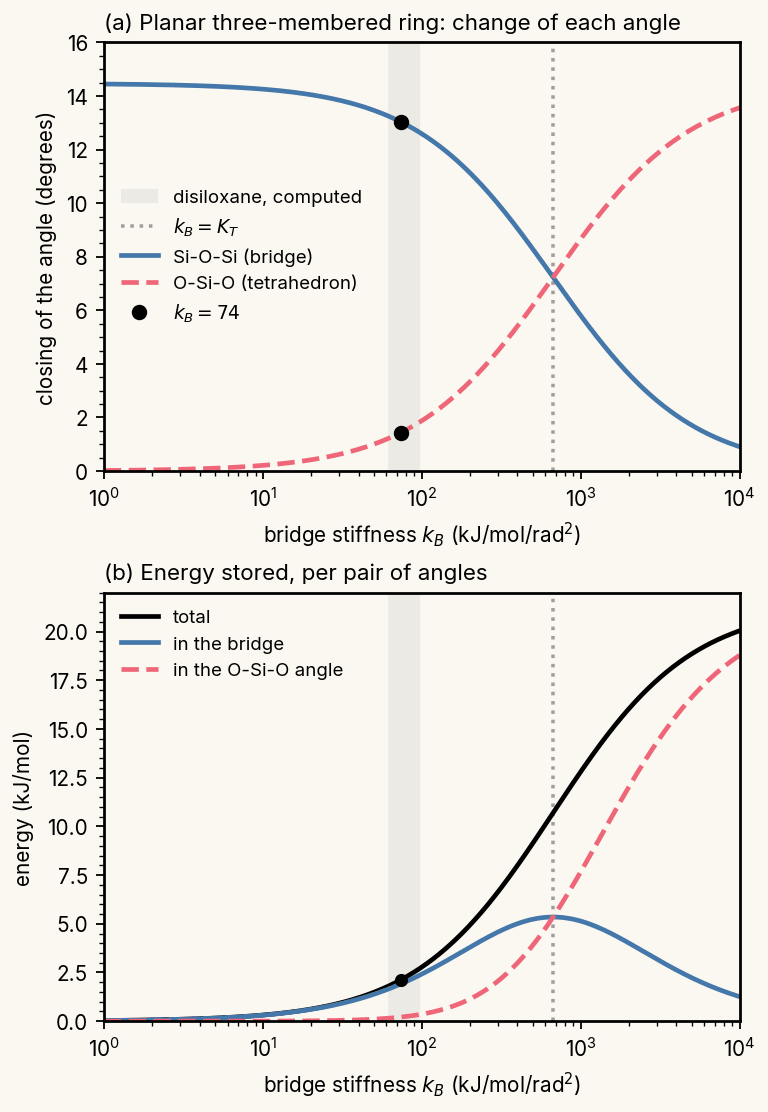

Decide what error you can live with, then turn it into a distance along the x axis. Here the decision might be: may I treat the SiO₄ tetrahedra as rigid?

The model is a planar ring of three tetrahedra with harmonic angles. Each pair of one Si-O-Si and one O-Si-O angle must close by 14.5° in total. The grey band shows the bridge stiffness $k_B$ from quantum-chemical calculations on disiloxane, a small molecule with one such bridge. $K_T$ is the stiffness of the O-Si-O angle.

**Get the share.** In (a), read the two black dots and divide the lower by the sum: about $1.4/14.4 \approx 0.10$. The tetrahedron takes a tenth of the closing.

**Carry it over to energy.** The two angles act like springs in series, so both feel the same torque. Stored energy is half the torque times the closing, so the energy splits in the same proportion. Read the black dot in (b) and take a tenth of it. The dashed curve below the dot should agree.

**Set the range.** The tetrahedron's share is $k_B/(K_T+k_B)$. Start at the dotted line, where the shares are equal, and move along the axis:

- One decade left: the tetrahedron takes $1/11$, about 9%.
- Two decades left: $1/101$, about 1%.
- One decade right: the roles swap, and the bridge takes 9%.

Now see how far the grey band lies from the dotted line. Rigid tetrahedra are fine there for a rough estimate, but not for 1% work. Rigid bridges would be a bad choice: they push the energy towards the plateau that the black curve approaches at the far right, about ten times the value at the dot.

One caution: the model takes 145° as the bridge's rest angle and keeps $k_B$ constant. The computed bridge stiffens as it closes, so treat both the energy at the dot and the tetrahedron's tenth as low estimates.